# Initial slip after a quench to the critical point

## Model and statement

An $n$-component field $\phi_a(\mathbf x,t)$ in $d$ dimensions, $2<d<4$, relaxes without a conservation law (model A):

$$\partial_t\phi_a=(\nabla^2-r-u\phi^2)\phi_a+\zeta_a,\qquad \langle\zeta_a(\mathbf x,t)\zeta_b(\mathbf x',t')\rangle=2\delta_{ab}\,\delta(\mathbf x-\mathbf x')\,\delta(t-t').\tag{1}$$

Here $\phi^2=\sum_a\phi_a^2$, $u>0$, and the noise is Gaussian with zero mean. The kinetic coefficient and $k_BT$ are set to one, so time has the dimension of a squared length. The stationary weight is $e^{-H}$, with $H=\int d^dx\,[\tfrac12(\nabla\phi)^2+\tfrac12r\phi^2+\tfrac14u(\phi^2)^2]$. The volume is infinite, wave numbers are cut off at $\Lambda$, and we write

$$\epsilon=4-d,\qquad \int_k=\int\frac{d^dk}{(2\pi)^d}=K_d\int_0^\Lambda k^{d-1}dk,\qquad K_d=\frac{2}{(4\pi)^{d/2}\,\Gamma(d/2)}.$$

At $t=0$ the parameter $r$ is set to its critical value $r_c$. The initial field is Gaussian and independent of the noise. It has a small mean $m_0>0$ along component 1 and covariance $\Delta\,\delta_{ab}\,\delta(\mathbf x-\mathbf x')$.

We follow the magnetisation $M(t)=\langle\phi_1\rangle$ and, at $m_0=0$, the autocorrelation $A(t)=\langle\phi_1(\mathbf x,t)\phi_1(\mathbf x,0)\rangle$. The exponents $\beta/\nu$ and $z$ are defined by the scaling of the equilibrium order parameter, $\xi^{-\beta/\nu}$, and of the relaxation time, $\xi^z$, with the correlation length $\xi$.

For times long compared with the microscopic times set by $\Lambda$, $u$ and $\Delta$, the result to be derived is

$$M\propto m_0t^{\theta'}\ \ (t\ll t_m),\qquad t_m\propto m_0^{-1/[\theta'+\beta/(\nu z)]},\qquad A\propto t^{-\lambda/z},\quad\lambda=d-z\theta',\tag{2}$$

with the initial-slip exponent

$$\theta'=\frac{n+2}{n+8}\,\frac{\epsilon}{4}+O(\epsilon^2),\qquad\qquad\theta'=\frac{4-d}{4}\quad(n=\infty).\tag{3}$$

Route I eliminates short wavelengths and follows the flow of the parameters. Route II keeps all wavelengths and solves the equations of motion in time. Answer each question before reading past it.

## Two tools for both routes

A mode that obeys a linear Langevin equation with rate $k^2+\rho$ and the noise of (1) has a variance $C_k$ satisfying

$$\partial_tC_k=2-2(k^2+\rho)\,C_k,\qquad C_k(0)=\Delta.\tag{4}$$

For $\rho=0$ the solution is

$$C_k(t)=\frac1{k^2}+\Big(\Delta-\frac1{k^2}\Big)e^{-2k^2t}.\tag{5}$$

The second tool is the response to the initial field, $G(\mathbf x-\mathbf x',t)=\langle\delta\phi_1(\mathbf x,t)/\delta\phi_1(\mathbf x',0)\rangle$ at $m_0=0$, with Fourier transform $G_k(t)$. A uniform shift of the initial field probes $k=0$. Gaussian integration by parts over the initial field gives $\langle\phi_1(\mathbf x,t)\phi_1(\mathbf x',0)\rangle=\Delta\,G$. Hence

$$M(t)=m_0\,G_{k=0}(t)\quad(m_0\to0),\qquad A(t)=\Delta\int_kG_k(t).\tag{6}$$

> **Predict.** Fluctuations add a restoring force through the cubic term of (1), and $r_c$ cancels that force in equilibrium. Once the microscopic times have passed, does a small $M$ grow or decay?

By (5), modes with $k^2<1/\Delta$ approach their equilibrium variance from below. For $t\gg\Delta$ the modes with $k^2>1/\Delta$ have relaxed, and the lag of the others leaves the restoring force too weak to balance the negative $r_c$. The net rate is then negative and a small $M$ grows. Both routes turn this deficit into an exponent.

## Route I: momentum-shell renormalisation

### Step 1. The fixed point of the bulk

Call the modes with $\Lambda/b<k<\Lambda$ fast, where $b=e^\ell$ and $\ell\ll1$. Once they have equilibrated, their effect on $r$ and $u$ follows from $H$. In a uniform slow field $\phi$, one fast component has stiffness $\Lambda^2+r+3u\phi^2$ and the other $n-1$ have stiffness $\Lambda^2+r+u\phi^2$. Their Gaussian integral adds to the energy density

$$\tfrac12K_d\Lambda^d\ell\,\big[\ln(\Lambda^2+r+3u\phi^2)+(n-1)\ln(\Lambda^2+r+u\phi^2)\big].$$

> **Predict.** Which combinations of $n$ multiply $\phi^2$ and $(\phi^2)^2$ when the logarithms are expanded?

They are $3+(n-1)=n+2$ and $9+(n-1)=n+8$. Since $r_c$ is of order $u$, we put $r=0$ inside the logarithms and find, apart from a constant,

$$K_d\Lambda^d\ell\left[\frac{(n+2)u}{2\Lambda^2}\,\phi^2-\frac{(n+8)u^2}{4\Lambda^4}\,(\phi^2)^2+\dots\right].$$

Now restore the cutoff by $\mathbf x\to\mathbf x/b$, $t\to t/b^z$, $\phi\to b^{\beta/\nu}\phi$. The one-loop correction to the linear term of (1) is a local variance, independent of the wave number and frequency of the slow field, and the additive noise is unchanged. Keeping the coefficients of $\partial_t$, $\nabla^2$ and the noise fixed therefore requires

$$z=2,\qquad\beta/\nu=(d-2)/2,$$

up to terms of order $\epsilon^2$. The rescaling multiplies $u$ by $b^\epsilon$, so the dimensionless coupling $g=K_du\Lambda^{-\epsilon}$ flows as

$$\frac{dg}{d\ell}=\epsilon g-(n+8)g^2,\qquad g^*=\frac{\epsilon}{n+8}.\tag{7}$$

The slope of the flow at $g^*$ is $-\epsilon$. With $r$ tuned to the critical surface, this fixed point attracts every small positive $g$.

### Step 2. The renormalisation of the initial condition

Averaging $\phi^2\phi_a$ over the fast modes adds $(n+2)u\,c(t)$ to the relaxation rate of the slow field. Here $c(t)$ is the local variance of one fast component; $n$ terms come from $\phi^2$ and two from pairing $\phi_a$ with a factor inside $\phi^2$. By (5),

$$c(t)=K_d\Lambda^d\ell\left[\frac1{\Lambda^2}+\Big(\Delta-\frac1{\Lambda^2}\Big)e^{-2\Lambda^2t}\right].$$

The constant part is the shift of $r$ found in Step 1.

> **Predict.** The remaining part dies out in a time $1/(2\Lambda^2)$. Which parameter of the slow modes can absorb it?

The initial value absorbs it. For a mode with $k\ll\Lambda$ the transient acts as an impulse at $t=0$, multiplying the amplitude by the exponential of minus the time-integrated rate:

$$\exp\left[-(n+2)uK_d\Lambda^d\ell\,\frac{\Delta-\Lambda^{-2}}{2\Lambda^2}\right]=\exp\left[\frac{n+2}{2}\,g\,(1-\Delta\Lambda^2)\,\ell\right].$$

The rescaling multiplies $m_0$ by a further $b^{\beta/\nu}$. At lowest order it multiplies $\Delta$ by $b^{d-2}b^{-d}=b^{-2}$, where the first factor comes from the two fields and the second from the delta function. Thus $\Delta$ flows to zero, and at the fixed point

$$m_0\to b^{x_0}m_0,\qquad x_0=\frac\beta\nu+\frac{n+2}{2}\,g^*.\tag{8}$$

The initial magnetisation has a scaling dimension different from that of the magnetisation at later times.

### Step 3. Growth and crossover

Repeating the elimination gives, for large $b$,

$$M(t,m_0)=b^{-\beta/\nu}M(b^{-z}t,\;b^{x_0}m_0).$$

The approach to the fixed point contributes a constant factor, which we absorb in $m_0$. Choosing $b=t^{1/z}$, with $t$ in microscopic units, yields

$$M=t^{-\beta/(\nu z)}\,\Phi\big(m_0t^{x_0/z}\big).\tag{9}$$

> **Predict.** What is the form of $\Phi$ at small argument, and at what time does that form end?

Reversing $m_0$ reverses $M$, so $\Phi$ is odd, and a finite linear response makes it linear at small argument. Then $M\propto m_0t^{\theta'}$ with

$$\theta'=\frac{x_0-\beta/\nu}{z}=\frac{n+2}{4}\,g^*=\frac{n+2}{n+8}\,\frac\epsilon4.\tag{10}$$

The linear form ends when the argument of $\Phi$ is of order one, at $t_m\propto m_0^{-z/x_0}$. The first equality in (10) gives $x_0/z=\theta'+\beta/(\nu z)$, which is the crossover law in (2). If the later decay is independent of $m_0$, then $\Phi$ tends to a constant and $M\propto t^{-\beta/(\nu z)}$.

### Step 4. The autocorrelation

A weak initial modulation of wave number $k$ rescales like $m_0$, and the response to it rescales like $M$. Therefore

$$G_k(t)=b^{x_0-\beta/\nu}\,G_{bk}(b^{-z}t)=t^{\theta'}\,\mathcal G\big(kt^{1/z}\big).$$

> **Predict.** The response at $k=0$ grows. How can $A(t)$ decay?

The range of wave numbers that still respond shrinks as $t^{-1/z}$. For an integrable $\mathcal G$, the integral in (6) supplies a factor $t^{-d/z}$. So $A\propto t^{\theta'-d/z}$, which is $\lambda=d-z\theta'$.

## Route II: the equations of motion in time

### Step 1. The equation for the mean

Write $\phi_a=M\delta_{a1}+\psi_a$ with $\langle\psi_a\rangle=0$. Let $S_L=\langle\psi_1^2\rangle$ be the longitudinal local variance and $S_T$ the variance of each transverse component. Averaging (1) gives

$$\dot M=-\big[r+uM^2+3uS_L+(n-1)uS_T\big]M-u\langle\psi^2\psi_1\rangle.\tag{11}$$

Count $uM^2$ as of order one and each further factor of $u$ as one loop. The third moment vanishes for Gaussian $\psi$ and first arises at order $uM$, so the last term is of two-loop order and is dropped. The variances are then needed at zeroth order. They follow from (4) with $\rho_L=3uM^2$ and $\rho_T=uM^2$, because $r_c$ is itself of one-loop order. We take $u$ of order $\epsilon$ and evaluate the loop integrals at $d=4$.

### Step 2. The term linear in the magnetisation

For $M\to0$ both variances equal $S=\int_kC_k$, with $C_k$ from (5). Criticality means that the rate $r+(n+2)uS$ vanishes as $t\to\infty$, so $r_c=-(n+2)u\int_kk^{-2}$.

> **Predict.** How must the leftover rate depend on time if $M$ is to follow a power law?

It must be proportional to $1/t$. The term of (5) containing $\Delta$ contributes to $S$ in proportion to $t^{-2}$ at late times. Its time integral converges, so it changes the amplitude of $M$ and we omit it. For $\Lambda^2t\gg1$ the rest is

$$r_c+(n+2)uS=-(n+2)uK_4\int_0^\infty k\,e^{-2k^2t}\,dk=-\frac{(n+2)K_4u}{4t}.\tag{12}$$

Thus $M\propto m_0t^{\theta'}$ with $\theta'=(n+2)K_4u/4$, where $u$ remains to be fixed.

### Step 3. The cubic term fixes the coupling

We may hold $M$ constant inside the loop, since its variation adds terms of order $M^5$ or further loops. For constant $\rho$ and $\Delta=0$, equation (4) gives $C_k=[1-e^{-2(k^2+\rho)t}]/(k^2+\rho)$. To first order in $\rho$ the local variance changes by $-\rho B(t)$, where

$$B(t)=\int_k\frac{1-(1+2k^2t)e^{-2k^2t}}{k^4},\qquad t\frac{dB}{dt}=4K_4t^2\int_0^\infty k^3e^{-2k^2t}\,dk=\frac{K_4}{2}.$$

The second relation holds for $\Lambda^2t\gg1$ and gives $B=\tfrac12K_4\ln(\Lambda^2t)$ plus a constant. Inserting $\rho_L$ and $\rho_T$ in (11) produces the weight $3\cdot3+(n-1)=n+8$. Through order $M^3$, and keeping the logarithm,

$$\dot M=\frac{\theta'}{t}M-u_{\rm eff}(t)M^3,\qquad u_{\rm eff}=u\left[1-\frac{n+8}{2}K_4u\ln(\Lambda^2t)\right].\tag{13}$$

> **Predict.** The coupling has the dimension of length to the power $-\epsilon$, and the diffusion length is $\sqrt t$. What condition makes the evolution free of any scale?

The dimensionless combination $u_{\rm eff}\,t^{\epsilon/2}$ must be independent of time. To first order it is proportional to $1+\tfrac12[\epsilon-(n+8)K_4u]\ln(\Lambda^2t)$. The logarithm cancels for $K_4u=\epsilon/(n+8)$, and (12) then gives

$$\theta'=\frac{n+2}{n+8}\,\frac\epsilon4.$$

With $u_{\rm eff}\propto t^{-\epsilon/2}$, the cubic term changes $\ln M$ by an amount of order $u_{\rm eff}M^2t\propto m_0^2\,t^{2\theta'+(d-2)/2}$. This reaches order one at $t_m\propto m_0^{-1/[\theta'+(d-2)/4]}$. There $M\propto t_m^{-(d-2)/4}$, and comparison with $M\propto\xi^{-\beta/\nu}$ at $\xi\propto t_m^{1/z}$ identifies $(d-2)/4$ as $\beta/(\nu z)$.

A weak modulation feels the same rate (12) in addition to $k^2$, so $G_k\propto t^{\theta'}e^{-k^2t}$. This shows that $z=2$, and (6) gives $A\propto t^{\theta'-d/2}$. All of (2) is recovered at one loop.

### Step 4. Closing the equations at infinite n

Put $u=v/n$, $M=\sqrt n\,m$ and $m_0=\sqrt n\,\mu$, and let $n\to\infty$ at fixed $v$ and $\mu$. The quantity $\phi^2/n$ is an average over $n$ components, and we replace it by its mean $m^2+S$. Every component then obeys a linear equation with the common rate

$$\rho(t)=r+v\,[m^2(t)+S(t)],\qquad\dot m=-\rho m.\tag{14}$$

No expansion in $\epsilon$ is made from here on.

> **Predict.** Equation (14) is nonlinear, because $m$ and $S$ depend on $\rho$. Which unknown makes it linear?

The integrating factor of (4) does: $Y(t)=\exp[2\int_0^t\rho(s)\,ds]$, with $Y(0)=1$. In terms of it,

$$m=\frac{\mu}{\sqrt Y},\qquad G_k=\frac{e^{-k^2t}}{\sqrt Y},\qquad C_k=\frac1Y\left[\Delta e^{-2k^2t}+2\int_0^te^{-2k^2(t-s)}Y(s)\,ds\right],$$

where $G_k$ takes $Y$ at $\mu=0$. Multiply (14) by $Y$, use $\rho Y=\dot Y/2$, and define $f(t)=\int_ke^{-2k^2t}$:

$$\tfrac12\dot Y=rY+v\mu^2+v\Delta f(t)+2v\int_0^tf(t-s)\,Y(s)\,ds.\tag{15}$$

Denote Laplace transforms by a tilde, so that $\tilde f(p)=\int_k(p+2k^2)^{-1}$. The stationary rate vanishes at $r_c=-v\int_kk^{-2}=-2v\tilde f(0)$. At this value the transform of (15) gives

$$\tilde Y(p)=\frac{\tfrac12+v\Delta\tilde f(p)+v\mu^2/p}{\tfrac12p+2v\,[\tilde f(0)-\tilde f(p)]}.\tag{16}$$

### Step 5. Long times at infinite n

> **Predict.** Which term of the denominator of (16) dominates as $p\to0$, and where does $2<d<4$ enter?

The difference in the bracket is an integral that converges at small $k$ for $d>2$ and needs no cutoff for $d<4$. For $p\ll\Lambda^2$,

$$\tilde f(0)-\tilde f(p)=\int_k\frac{p}{2k^2(p+2k^2)}\simeq a\,p^{d/2-1},\qquad a=-\frac{\Gamma(1-d/2)}{(8\pi)^{d/2}}>0.$$

Since $d/2-1<1$, this term dominates $p/2$. With $N=\tfrac12+v\Delta\tilde f(0)$,

$$\tilde Y\simeq\frac{N\,p^{1-d/2}+v\mu^2\,p^{-d/2}}{2va}.$$

Equation (16) is linear in $\mu^2$, so the two parts can be inverted separately. The inverse transform of $p^{-\sigma}$ is $t^{\sigma-1}/\Gamma(\sigma)$, which gives

$$Y\simeq\frac{N\,t^{d/2-2}}{2va\,\Gamma(d/2-1)}\left(1+\frac t{t_m}\right),\qquad t_m=\frac{(d-2)N}{2v\mu^2},$$

and therefore

$$m(t)\propto\frac{\mu\,t^{(4-d)/4}}{\sqrt{1+t/t_m}}.\tag{17}$$

For $t\ll t_m$ this is the initial slip with $\theta'=(4-d)/4$. For $t\gg t_m$ the factor $\mu$ cancels and $m\propto t^{-(d-2)/4}$, so $\beta/(\nu z)=(d-2)/4$. The two exponents add to $1/2$, and $t_m\propto\mu^{-2}$ agrees with (2). Setting $\dot m=0$ places the maximum at $t=t_m(4-d)/(d-2)$.

At $\mu=0$, equation (6) gives $A=\Delta(4\pi t)^{-d/2}Y^{-1/2}\propto t^{-(3d-4)/4}$. With $z=2$ this means $\lambda=3d/2-2=d-z\theta'$.

For $d=3$, $\Delta=\mu=0$ and $\Lambda\to\infty$, equation (16) can be inverted at all times. It reads $\tilde Y=1/(p+\kappa\sqrt p)$ with $\kappa=4va$, so $Y=e^{\kappa^2t}\operatorname{erfc}(\kappa\sqrt t)$. The local growth exponent $-\tfrac12\,d\ln Y/d\ln t$ is 0.248 at $\kappa^2t=$ 100, on its way to the limit $1/4$.

The long-time inversion of Step 5 gives the crossover (17), plotted here at infinite $n$ for $d=3$, $\Delta=0$ and three small initial values $\mu$, with $t$ in units of $\kappa^{-2}$ and $m$ in units of $\kappa/\sqrt v$. Each curve first rises as $\mu\,t^{1/4}$ and peaks at $t_m=1/(4v\mu^2)$, so a smaller $\mu$ grows for longer and reaches a lower maximum. Beyond $t_m$ the initial value is forgotten, and all three curves join the same decay, proportional to $t^{-1/4}$.

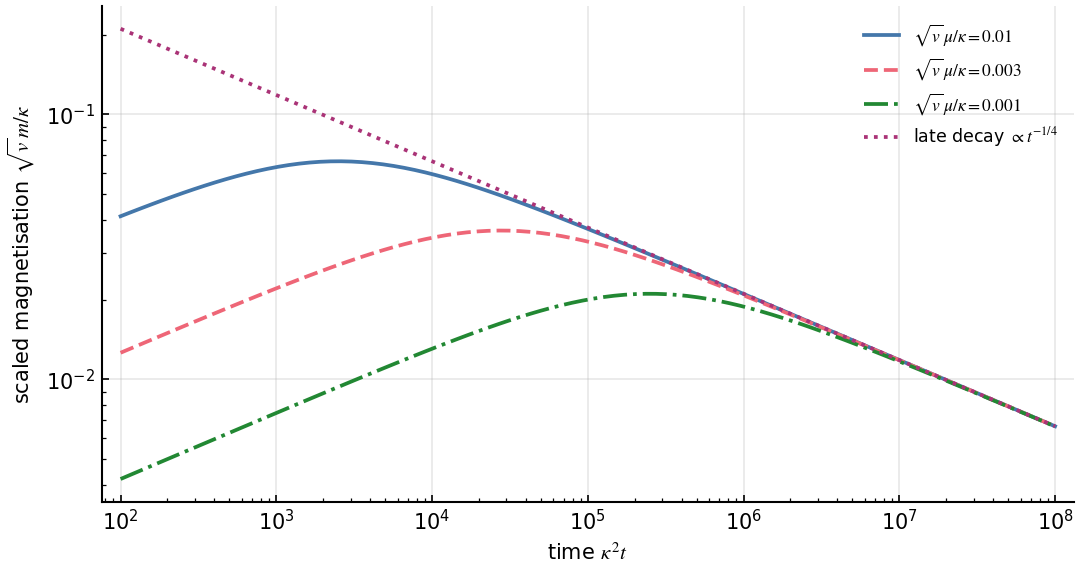

## The three-dimensional Ising class

The Ising class has $n=1$, and three dimensions correspond to $\epsilon=1$. The first row of the table inserts the one-loop exponents into (2) without further expansion. The second row is the solution at infinite $n$. The third is a model of the Ising class with assumed values of $\theta'$, $\beta/\nu$ and $z$, so its last two entries belong to that model.

| Case, $d=3$ | $\theta'$ | $\beta/\nu$ | $z$ | $1/[\theta'+\beta/(\nu z)]$ | $\lambda$ |
|---|---|---|---|---|---|
| One loop, $n=1$ | 0.0833 | 1/2 | 2 | 3 | 2.83 |
| $n=\infty$ | 0.250 | 1/2 | 2 | 2 | 2.50 |
| Assumed exponents | 0.11 | 0.52 | 2.0 | 2.70 | 2.78 |

> **Predict.** In the model of the third row, halve $m_0$. Which changes by the larger factor, the duration of the growth or the gain $M(t_m)/m_0$?

The duration does. It is multiplied by 6.51, while the gain, proportional to $t_m^{\theta'}$, is multiplied by 1.23. Take $m_0=$ 0.01 and assume unit amplitudes in (2), in microscopic units. Then $t_m$ is 2.5 × 10⁵, and the growth law extrapolated to that time gives a gain of 3.9. The autocorrelation of the model decays with the exponent $\lambda/z=$ 1.39.

## What each route assumes

**Both routes** use the dynamics (1), with no conserved quantity, in an infinite volume at $r=r_c$. The initial state is Gaussian with short-range correlations, which gives (5) and (6). The time is long compared with the microscopic times, and $m_0$ is small enough for $t_m$ to be longer still.

**Route I** assumes that $\epsilon$ is small and that eliminating fast modes produces local terms, both in the bulk and at $t=0$. Terms with more fields or derivatives are dropped as irrelevant by power counting near $d=4$. It also assumes that $\Phi$ is linear at small argument and that $\mathcal G$ is integrable; the late decay needs $\Phi$ to tend to a constant. Steps 3 and 4 obtain (2) from the existence of a fixed point with dimensions $\beta/\nu$, $z$ and $x_0$, provided $x_0>0$. The expansion in $\epsilon$ enters through the values of these dimensions.

**Route II at finite $n$** assumes the loop expansion of (11), with $u$ of order $\epsilon$. It further assumes a scale-free regime in which the logarithm in (13) is the first term of a power. That condition selects one value of $u$. That other values lead to the same exponent is an additional premise here, whereas Route I derives it from the attraction of the fixed point (7).

**Route II at infinite $n$** assumes that $\phi^2/n$ may be replaced by its mean, with $n\to\infty$ taken before $t\to\infty$. It also assumes that each part of $Y$ is monotonic at late times, so that the Tauberian theorem converts small $p$ into large $t$. It uses no scaling hypothesis and no small $\epsilon$, and it yields the crossover function (17) throughout $2<d<4$.

The two sets of premises overlap at large $n$ and small $\epsilon$. There $(n+2)/(n+8)\to1$, and both expressions in (3) equal $\epsilon/4$.